\section*{Stretched coupling and coupling to zero}

\subsection*{Conventions}

Angular momenta are measured in units of $\hbar$. The orthonormal states $|j\,m\rangle$, with $2j$ a non-negative integer and $m=-j,-j+1,\dots,j$, are eigenstates of $\mathbf J^2$ and $J_z$ with eigenvalues $j(j+1)$ and $m$. Their relative phases are fixed by the action of the ladder operators $J_\pm=J_x\pm iJ_y$,
\begin{equation}
J_\pm|j\,m\rangle=\sqrt{(j\mp m)(j\pm m+1)}\;|j,m\pm1\rangle .
\label{eq:ladder}
\end{equation}
The commutation relations of the components give
\begin{equation}
\mathbf J^2=J_-J_++J_z(J_z+1).
\label{eq:casimir}
\end{equation}

We add two commuting angular momenta with fixed quantum numbers $j_1$ and $j_2$ to form $\mathbf J=\mathbf J_1+\mathbf J_2$. By the Clebsch--Gordan series, each total $J$ from $|j_1-j_2|$ to $j_1+j_2$, in unit steps, occurs once in the product space. The Clebsch--Gordan coefficients are defined by
\begin{equation}
|J\,M\rangle=\sum_{m_1,m_2}\langle j_1m_1\,j_2m_2|J\,M\rangle\;|j_1m_1\rangle|j_2m_2\rangle ,
\label{eq:cg}
\end{equation}
and they vanish unless $M=m_1+m_2$, because $J_z=J_{1z}+J_{2z}$. The coupled states obey Eq.~\eqref{eq:ladder} too, which leaves one free phase for each $J$. We fix it by the Condon--Shortley convention: in the state with $M=J$, the coefficient with $m_1=j_1$ is real and positive.

The coupling to the largest total, $J=j_1+j_2$, is called \emph{stretched}. The binomial coefficient $\binom nk$ equals $n!/[k!\,(n-k)!]$ for integers $0\le k\le n$ and is zero for other integers $k$.

\subsection*{Problem 1. Repeated lowering}

Express the result of lowering $|j\,j\rangle$ a total of $k$ times through a binomial coefficient.

\textbf{Solution.} After $r$ steps the projection is $m=j-r$, and Eq.~\eqref{eq:ladder} gives for the next step
\begin{equation}
J_-|j,j-r\rangle=\sqrt{(2j-r)(r+1)}\;|j,j-r-1\rangle .
\end{equation}
We multiply these factors for $r=0,\dots,k-1$, with $k\le 2j$. The factors $2j-r$ give $(2j)!/(2j-k)!$ and the factors $r+1$ give $k!$. Their product is $(k!)^2\binom{2j}{k}$, so
\begin{equation}
\frac{J_-^{\,k}}{k!}\,|j\,j\rangle=\binom{2j}{k}^{1/2}|j,j-k\rangle .
\label{eq:lower}
\end{equation}
For $k>2j$ the left side vanishes because $J_-|j,-j\rangle=0$, and the binomial coefficient vanishes with it.

\subsection*{Problem 2. The top of the stretched multiplet}

Show that the product of the two states of highest projection is the coupled state with $J=M=j_1+j_2$.

\textbf{Solution.} The product $|j_1j_1\rangle|j_2j_2\rangle$ is an eigenstate of $J_z$ with eigenvalue $j_1+j_2$. Both $J_{1+}$ and $J_{2+}$ annihilate it, and so does their sum $J_+$. By Eq.~\eqref{eq:casimir} it is therefore an eigenstate of $\mathbf J^2$ with eigenvalue $(j_1+j_2)(j_1+j_2+1)$. It is normalised, and the Condon--Shortley convention sets its phase factor to $+1$:
\begin{equation}
|J\,J\rangle=|j_1j_1\rangle|j_2j_2\rangle ,\qquad J=j_1+j_2 .
\label{eq:top}
\end{equation}

\subsection*{Problem 3. All stretched coefficients}

Lower Eq.~\eqref{eq:top} to an arbitrary $M$ and read off the coefficients. Find how they behave when all projections are reversed.

\textbf{Solution.} Put $k=J-M$. Since $J_{1-}$ and $J_{2-}$ commute, the binomial theorem applies to their sum:
\begin{equation}
\frac{J_-^{\,k}}{k!}=\sum_{k_1+k_2=k}\frac{J_{1-}^{\,k_1}}{k_1!}\,\frac{J_{2-}^{\,k_2}}{k_2!} .
\end{equation}
We apply the left side of this identity to the left side of Eq.~\eqref{eq:top}, and the right side to the right side. Using Eq.~\eqref{eq:lower} once for each of the three angular momenta, we obtain
\begin{equation}
\binom{2J}{k}^{1/2}|J\,M\rangle=\sum_{k_1+k_2=k}\left[\binom{2j_1}{k_1}\binom{2j_2}{k_2}\right]^{1/2}|j_1,j_1-k_1\rangle|j_2,j_2-k_2\rangle .
\end{equation}
Now we set $k_1=j_1-m_1$ and $k_2=j_2-m_2$, and use the symmetry $\binom{2j}{j-m}=\binom{2j}{j+m}$. Comparison with Eq.~\eqref{eq:cg} gives, for $M=m_1+m_2$,
\begin{equation}
\boxed{\;\langle j_1m_1\,j_2m_2|j_1+j_2,M\rangle=
\left[\frac{\binom{2j_1}{j_1+m_1}\binom{2j_2}{j_2+m_2}}{\binom{2j_1+2j_2}{j_1+j_2+M}}\right]^{1/2}\;}
\label{eq:stretched}
\end{equation}
The derivation holds for integer and half-integer $j_1$ and $j_2$ alike. Every coefficient with allowed projections is positive. By the same symmetry of the binomial coefficients, its value is unchanged when $m_1$, $m_2$ and $M$ all change sign.

For example, with $j_1=j_2=1$ and $M=0$ the denominator is $\binom42=6$. The numerators for $m_1=1,0,-1$ are $1,4,1$, so the three coefficients of $|2\,0\rangle$ are $1/\sqrt6$, $2/\sqrt6$ and $1/\sqrt6$.

\subsection*{Problem 4. How the projection is shared}

For $j_1,j_2>0$, verify that the squares of the coefficients in Eq.~\eqref{eq:stretched} sum to one. Find the mean and the variance of $m_1$ and $m_2$ in a stretched state $|J\,M\rangle$.

\textbf{Solution.} Write $n_1=2j_1$, $n_2=2j_2$, $N=n_1+n_2$ and $s=J+M$. The probability that a measurement of $J_{1z}$ gives $m_1=k-j_1$ is the hypergeometric distribution
\begin{equation}
p(k)=\binom{n_1}{k}\binom{n_2}{s-k}\bigg/\binom Ns .
\end{equation}
Comparing the coefficients of $t^s$ in $(1+t)^{n_1}(1+t)^{n_2}=(1+t)^N$ gives Vandermonde's identity,
\begin{equation}
\sum_k\binom{n_1}{k}\binom{n_2}{s-k}=\binom Ns ,
\end{equation}
which says that the probabilities sum to one.

For the moments we use $k\binom{n_1}{k}=n_1\binom{n_1-1}{k-1}$, once for the mean and twice for the mean of $k(k-1)$. Each use reduces $n_1$, $N$ and $s$ by one in Vandermonde's identity, so
\begin{equation}
\langle k\rangle=\frac{n_1s}{N},\qquad
\langle k(k-1)\rangle=\frac{n_1(n_1-1)\,s(s-1)}{N(N-1)} .
\end{equation}
For $n_1=1$ both sides of the second equation vanish. The variance is $\langle k(k-1)\rangle+\langle k\rangle-\langle k\rangle^2$, which simplifies to $n_1n_2s(N-s)/[N^2(N-1)]$. Since $m_1=k-j_1$ and $m_2=M-m_1$, the two projections have the same variance, and
\begin{equation}
\langle m_1\rangle=\frac{j_1}{J}M,\qquad
\langle m_2\rangle=\frac{j_2}{J}M,\qquad
\operatorname{Var}m_1=\operatorname{Var}m_2=\frac{j_1j_2\,(J^2-M^2)}{J^2\,(2J-1)} .
\label{eq:moments}
\end{equation}
The mean projection is thus shared in the ratio $j_1:j_2$. The variance vanishes at $M=\pm J$, where the coupled state is a single product.

\subsection*{Problem 5. Coupling to zero}

Construct the state with $J=0$. Find its behaviour under exchange of the two angular momenta, and the correlation $\langle J_{1z}J_{2z}\rangle$ in it.

\textbf{Solution.} The Clebsch--Gordan series contains $J=0$ if and only if $j_1=j_2$, and we call the common value $j$. A state with $M=0$ has the form
\begin{equation}
|0\,0\rangle=\sum_{m=-j}^{j}c_m\,|j\,m\rangle|j,-m\rangle .
\end{equation}
By Eqs.~\eqref{eq:ladder} and \eqref{eq:casimir}, the condition $J=0$ is then equivalent to $J_+|0\,0\rangle=0$. In $J_+|0\,0\rangle$ the product $|j,m+1\rangle|j,-m\rangle$ arises in two ways: $J_{1+}$ acts on the term with $c_m$, and $J_{2+}$ acts on the term with $c_{m+1}$. Equation~\eqref{eq:ladder} gives the same factor for both, so
\begin{equation}
\sqrt{(j-m)(j+m+1)}\;(c_m+c_{m+1})=0,\qquad m=-j,\dots,j-1 .
\end{equation}
The square root is nonzero throughout this range. Hence the coefficients alternate in sign, and $c_m=(-1)^{j-m}c_j$. Normalisation of the $2j+1$ terms requires $|c_j|^2=1/(2j+1)$, and the Condon--Shortley convention makes $c_j$ positive. The result is
\begin{equation}
\boxed{\;\langle j\,m\;j,-m|0\,0\rangle=\frac{(-1)^{j-m}}{\sqrt{2j+1}}\;}
\label{eq:zero}
\end{equation}
The exponent $j-m$ is an integer for every allowed $j$, so the coefficient is real. All $2j+1$ values of $m$ are equally probable.

Exchanging the two angular momenta replaces $c_m$ by $c_{-m}=(-1)^{2m}c_m=(-1)^{2j}c_m$. The state is therefore symmetric for integer $j$ and antisymmetric for half-integer $j$.

All three components of $\mathbf J$ annihilate $|0\,0\rangle$, so it is invariant under rotations, and the correlations along $x$, $y$ and $z$ are equal. From $0=\langle\mathbf J^2\rangle=2j(j+1)+2\langle\mathbf J_1\cdot\mathbf J_2\rangle$ we find
\begin{equation}
\langle J_{1z}J_{2z}\rangle=\tfrac13\langle\mathbf J_1\cdot\mathbf J_2\rangle=-\tfrac13\,j(j+1).
\label{eq:corr}
\end{equation}

\subsection*{Problem 6. The two results as $3j$ symbols}

The $3j$ symbol is defined by
\begin{equation}
\begin{pmatrix}j_1&j_2&J\\ m_1&m_2&-M\end{pmatrix}
=\frac{(-1)^{j_1-j_2+M}}{\sqrt{2J+1}}\,\langle j_1m_1\,j_2m_2|J\,M\rangle .
\label{eq:3j}
\end{equation}
By its permutation theorem, it is unchanged under a cyclic permutation of the columns and is multiplied by $(-1)^{j_1+j_2+J}$ when two columns are exchanged. Write both boxed results as $3j$ symbols. Then obtain the coefficients for the smallest total, $J=j_1-j_2$ with $j_1\ge j_2$, and recover Eq.~\eqref{eq:zero} from them.

\textbf{Solution.} We write out the binomial coefficients of Eq.~\eqref{eq:stretched} and combine $(2J)!$ with the factor $2J+1$. For $J=j_1+j_2$ and $M=m_1+m_2$ this gives
\begin{equation}
\begin{split}
\begin{pmatrix}j_1&j_2&J\\ m_1&m_2&-M\end{pmatrix}
={}&(-1)^{j_1-j_2+M}\left[\frac{(2j_1)!\,(2j_2)!}{(2J+1)!}\right]^{1/2}\\
&\times\left[\frac{(J+M)!\,(J-M)!}{(j_1+m_1)!\,(j_1-m_1)!\,(j_2+m_2)!\,(j_2-m_2)!}\right]^{1/2}.
\end{split}
\end{equation}
For coupling to zero the prefactor in Eq.~\eqref{eq:3j} is one, so
\begin{equation}
\begin{pmatrix}j&j&0\\ m&-m&0\end{pmatrix}=\frac{(-1)^{j-m}}{\sqrt{2j+1}} .
\end{equation}

If $J=j_1-j_2$, then $j_1=j_2+J$ is the stretched sum of the other two angular momenta. A cyclic permutation moves it to the third column:
\begin{equation}
\begin{split}
\begin{pmatrix}j_1&j_2&J\\ m_1&m_2&-M\end{pmatrix}
&=\begin{pmatrix}j_2&J&j_1\\ m_2&-M&m_1\end{pmatrix}\\
&=\frac{(-1)^{j_2-J-m_1}}{\sqrt{2j_1+1}}\,\langle j_2m_2\;J,-M|j_1,-m_1\rangle .
\end{split}
\end{equation}
The last coefficient is given by Eq.~\eqref{eq:stretched}. When we convert the left side back with Eq.~\eqref{eq:3j}, the two integer exponents add to $j_1-J+M-m_1=j_2+m_2$. For $J=j_1-j_2$ and $M=m_1+m_2$ we therefore have
\begin{equation}
\langle j_1m_1\,j_2m_2|J\,M\rangle=(-1)^{j_2+m_2}
\left[\frac{2J+1}{2j_1+1}\,\frac{\binom{2j_2}{j_2+m_2}\binom{2J}{J-M}}{\binom{2j_1}{j_1-m_1}}\right]^{1/2}.
\label{eq:smallest}
\end{equation}
At $j_1=j_2=j$ and $m_1=-m_2=m$, the ratio of binomial coefficients is one and the sign is $(-1)^{j-m}$, which reproduces Eq.~\eqref{eq:zero}. Coupling to zero is thus the stretched coupling $j+0=j$ with its columns permuted.

\subsection*{Problem 7. The $F=4$ manifold of caesium}

We model the ground state of $^{133}$Cs by a nuclear spin $I$ of 3.5 and an electron spin $S$ of 0.5, without orbital angular momentum. Both spins are assumed parameters, and all results from here on are those of this model. The total is $\mathbf F=\mathbf I+\mathbf S$, with the nucleus taken as the first angular momentum. Write the states $|F\,M\rangle$ in the product basis, and find the matrix elements of $S_z$.

\textbf{Solution.} The totals are $F=4$, which is stretched, and $F=3$, which is the smallest. Let $\uparrow$ and $\downarrow$ denote $m_S=+1/2$ and $m_S=-1/2$. The electron's binomial coefficient in Eq.~\eqref{eq:stretched} is one in both cases, so the squared coefficients for $\uparrow$ and $\downarrow$ are
\begin{equation}
\binom{7}{3+M}\bigg/\binom{8}{4+M}=\frac{4+M}{8},\qquad
\binom{7}{4+M}\bigg/\binom{8}{4+M}=\frac{4-M}{8} .
\end{equation}
With product states written as $|m_I,m_S\rangle$, the nine states of the manifold are
\begin{equation}
|4\,M\rangle=\sqrt{\frac{4+M}{8}}\;|M-\tfrac12,\uparrow\rangle+\sqrt{\frac{4-M}{8}}\;|M+\tfrac12,\downarrow\rangle .
\label{eq:F4}
\end{equation}
The probability of finding the electron spin up rises from $0$ at $M=-4$ to $1$ at $M=4$ in steps of $1/8$. For $|M|\le3$, Eq.~\eqref{eq:smallest} gives the orthogonal partners
\begin{equation}
|3\,M\rangle=-\sqrt{\frac{4-M}{8}}\;|M-\tfrac12,\uparrow\rangle+\sqrt{\frac{4+M}{8}}\;|M+\tfrac12,\downarrow\rangle .
\end{equation}
The operator $S_z$ conserves $M$. It multiplies the first term of each state by $1/2$ and the second by $-1/2$, so
\begin{equation}
\begin{gathered}
\langle4\,M|S_z|4\,M\rangle=\frac M8,\qquad
\langle3\,M|S_z|3\,M\rangle=-\frac M8,\\
\langle3\,M|S_z|4\,M\rangle=-\frac{\sqrt{16-M^2}}{8}.
\end{gathered}
\label{eq:Sz}
\end{equation}
The first element is the mean $\langle m_2\rangle$ of Eq.~\eqref{eq:moments}. The square of the last, $(16-M^2)/64$, is the variance given there, because $|3\,M\rangle$ is the one other state to which $S_z$ connects $|4\,M\rangle$.

\subsection*{Problem 8. The manifold in a magnetic field}

In a static field $B$ along $z$, take the model Hamiltonian
\begin{equation}
H=\mathcal A\,\mathbf I\cdot\mathbf S+\beta S_z,\qquad \beta=g\mu_BB ,
\end{equation}
where $\mu_B$ is the Bohr magneton and the nucleus has no direct coupling to the field. The assumed parameters are a hyperfine constant $\mathcal A/h$ of 2.3 GHz and an electron $g$ factor of 2. Find the energies of the levels that start from $F=4$, for $0\le x<1$ with $x=\beta/(4\mathcal A)$. Expand them to second order in the field, and evaluate the shifts at 0.1 mT.

\textbf{Solution.} The operator $\mathbf I\cdot\mathbf S$ has the eigenvalues $[F(F+1)-I(I+1)-S(S+1)]/2$, which are $7/4$ for $F=4$ and $-9/4$ for $F=3$. The splitting at zero field is thus $4\mathcal A$. For $|M|\le3$, Eq.~\eqref{eq:Sz} gives in the basis $|4\,M\rangle$, $|3\,M\rangle$ the block
\begin{equation}
H_M=-\frac{\mathcal A}{4}\,\mathbf 1+2\mathcal A\begin{pmatrix}1+Mx/4&-x\sqrt{16-M^2}/4\\ -x\sqrt{16-M^2}/4&-1-Mx/4\end{pmatrix}.
\end{equation}
The matrix in parentheses is traceless, and its determinant is $-(1+Mx/2+x^2)$. The upper eigenvalue of the block is therefore
\begin{equation}
E_M=-\frac{\mathcal A}{4}+2\mathcal A\sqrt{1+\frac{Mx}{2}+x^2}.
\label{eq:levels}
\end{equation}
The states with $M=\pm4$ are single products and are eigenstates of $H$ with energies $7\mathcal A/4\pm\beta/2$. For $0\le x<1$ these energies are also given by Eq.~\eqref{eq:levels}, since the square root then equals $1\pm x$.

The expansion of the square root is $1+Mx/4+(16-M^2)x^2/32+O(x^3)$. To second order in the field,
\begin{equation}
E_M=\frac{7\mathcal A}{4}+\frac{\beta}{8}M+q\,(16-M^2),\qquad q=\frac{\beta^2}{256\,\mathcal A}.
\label{eq:second}
\end{equation}
The linear term is $\beta$ times the mean of $m_S$, so the manifold has the $g$ factor $g/8$. The quadratic term is $\beta^2$ times the variance of $m_S$, divided by the splitting $4\mathcal A$.

At 0.1 mT the parameter $x$ is 0.000304. The linear spacing $\beta/(8h)$ is 350 kHz, and $q/h$ is 13.3 Hz. The quadratic shift, divided by $h$, is 213 Hz at $M=0$ and vanishes at $M=\pm4$.

\subsection*{Problem 9. Two atoms in $F=4$}

Two such atoms sit at separate sites, labelled 1 and 2, and do not interact. Their total spin is $\mathbf G=\mathbf F_1+\mathbf F_2$. Write $|M;-M\rangle$ for the product $|4\,M\rangle|4,-M\rangle$, and $|\Phi_G\rangle$ for the coupled state with total $G$ and zero projection.

(a) Find the probabilities of $G=8$ and of $G=0$ in the state $|M;-M\rangle$.

(b) For $|\Phi_8\rangle$ and $|\Phi_0\rangle$, find the probability that the two electron spins form a singlet, that is, couple to zero.

\textbf{Solution.} (a) Equations~\eqref{eq:stretched} and \eqref{eq:zero} with $j_1=j_2=4$ give
\begin{equation}
|\Phi_8\rangle=\binom{16}{8}^{-1/2}\sum_{M=-4}^{4}\binom{8}{4+M}|M;-M\rangle ,\qquad
|\Phi_0\rangle=\frac13\sum_{M=-4}^{4}(-1)^M|M;-M\rangle ,
\label{eq:pair}
\end{equation}
where $\binom{16}{8}$ equals 12870. The probabilities are the squares of these coefficients:
\begin{center}
\begin{tabular}{ccc}
$|M|$ & probability of $G=8$ & probability of $G=0$\\
\hline
0 & 0.380730 & $1/9$\\
1 & 0.243667 & $1/9$\\
2 & 0.060917 & $1/9$\\
3 & 0.004973 & $1/9$\\
4 & 0.000078 & $1/9$
\end{tabular}
\end{center}

(b) The operator $\mathbf S_1\cdot\mathbf S_2$ equals $-3/4$ on the electron singlet and $1/4$ on the triplet. The projector on the singlet is therefore $\Pi=1/4-\mathbf S_1\cdot\mathbf S_2$, which is a scalar and commutes with $\mathbf G$. The top state of $G=8$ has both electron spins up, so $\Pi$ annihilates it. Since $|\Phi_8\rangle$ follows from that state by lowering, its singlet probability is zero.

The vector $\Pi|\Phi_0\rangle$ has total spin zero and electron spin zero, so its nuclear spins couple to zero as well. By Problem 5 it is a multiple of the single normalised state
\begin{equation}
|\chi\rangle=\sum_{m_I,m_S}\frac{(-1)^{7/2-m_I}}{\sqrt8}\,\frac{(-1)^{1/2-m_S}}{\sqrt2}\;|m_I,m_S\rangle|{-m_I},-m_S\rangle .
\end{equation}
The singlet probability is thus $|\langle\chi|\Phi_0\rangle|^2$. A term of $|\chi\rangle$ with $m_I+m_S=M$ has the coefficient $(-1)^M/4$, whose sign cancels the sign in $|\Phi_0\rangle$. The two atoms contribute stretched coefficients with opposite projections, and these are equal by Problem 3. Their squares sum to one for each $M$, so
\begin{equation}
\langle\chi|\Phi_0\rangle=\frac13\cdot\frac14\sum_{M=-4}^{4}\;\sum_{m_I+m_S=M}\langle\tfrac72\,m_I\;\tfrac12\,m_S|4\,M\rangle^2=\frac{9}{12}=\frac34 .
\end{equation}
The singlet probability in $|\Phi_0\rangle$ is $9/16$.

The correlations give a second derivation. By Eq.~\eqref{eq:Sz}, $S_z$ has the same matrix elements within $F=4$ as $F_z/8$. Equation~\eqref{eq:corr} with $j=4$ gives $\langle F_{1z}F_{2z}\rangle=-20/3$, so $\langle S_{1z}S_{2z}\rangle=-5/48$. Rotational invariance then yields $\langle\mathbf S_1\cdot\mathbf S_2\rangle=-5/16$, and $\langle\Pi\rangle=1/4+5/16=9/16$.

\subsection*{Problem 10. From total spin zero to the stretched total}

The two caesium atoms are prepared in $|\Phi_0\rangle$ at $t=0$, and both sit in the field of Problem 8. Take as the Hamiltonian of each atom the operator that is diagonal in the nine states of Eq.~\eqref{eq:F4} and has the second-order energies of Eq.~\eqref{eq:second}. Find the probabilities $P_0$ and $P_8$ of the totals $G=0$ and $G=8$ as functions of time. Evaluate them at half the period of the motion.

\textbf{Solution.} In the product $|M;-M\rangle$ the linear shifts cancel, and the energy is $7\mathcal A/2+32q-2qM^2$. Dropping the phase common to all terms, we have
\begin{equation}
|\Psi(t)\rangle=\frac13\sum_{M=-4}^{4}(-1)^Me^{i\theta M^2}|M;-M\rangle ,\qquad \theta=\frac{2qt}{\hbar}.
\end{equation}
Projection on the two states of Eq.~\eqref{eq:pair} gives
\begin{equation}
\begin{aligned}
P_0&=\frac1{81}\left|1+2\left(e^{i\theta}+e^{4i\theta}+e^{9i\theta}+e^{16i\theta}\right)\right|^2,\\
P_8&=\frac{1}{9\binom{16}{8}}\left|\sum_{M=-4}^{4}(-1)^M\binom{8}{4+M}e^{i\theta M^2}\right|^2 .
\end{aligned}
\end{equation}
At $\theta=0$ we have $P_0=1$, and the sum in $P_8$ is $(1-1)^8=0$ by the binomial theorem. The probability $P_0$ returns to one when all nine phase factors are equal. The terms with $M=0$ and $M=1$ show that this first happens at $\theta=2\pi$, so the period is $h/(2q)$. For the model's parameters it is 37.6 ms.

At half the period, $\theta=\pi$ and $e^{i\pi M^2}=(-1)^M$. This factor removes the alternating sign of Eq.~\eqref{eq:zero}, and all nine products have the amplitude $1/3$. The sum in $P_8$ becomes $(1+1)^8$, so
\begin{equation}
P_0=\frac1{81},\qquad P_8=\frac{2^{16}}{9\binom{16}{8}} .
\end{equation}
The state $|\Psi(t)\rangle$ is symmetric under exchange of the two spins, because its amplitudes are even in $M$. By the permutation theorem of Problem 6, $|\Phi_G\rangle$ acquires the factor $(-1)^G$ under this exchange, so the odd totals have zero probability.

After 18.8 ms, the model pair of $F=4$ caesium atoms therefore remains in $G=0$ with probability 0.0123, and the totals $G=2,4,6$ together have probability 0.4219. More than half of the probability, 0.5658, lies in the stretched total $G=8$.

The probability $P_0$ falls quickly from one and recovers fully only after a whole period, while $P_8$ starts from zero and reaches its largest value, 0.5658, at half the period. Both are plotted against time in units of the period $h/(2q)$, which is 37.6 ms in the field of 0.1 mT. The curves are symmetric about the half period, because replacing $\theta$ by $2\pi-\theta$ turns every phase factor into its complex conjugate.

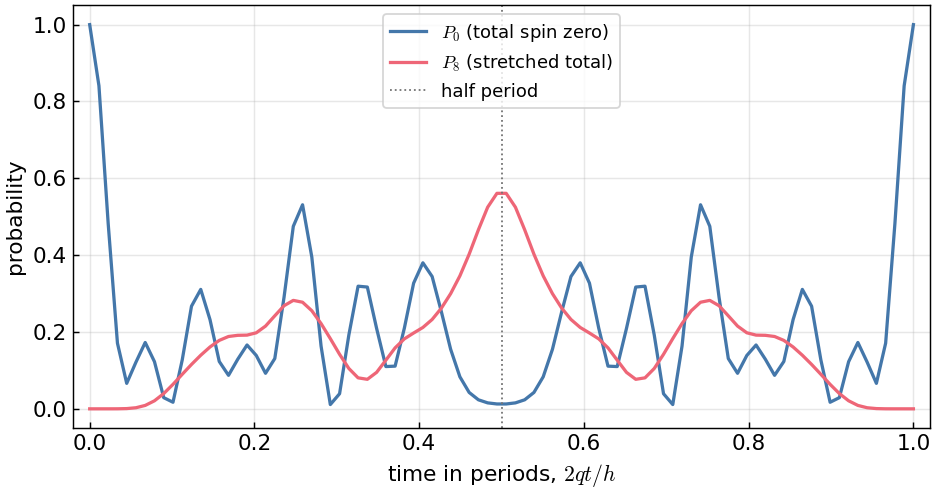

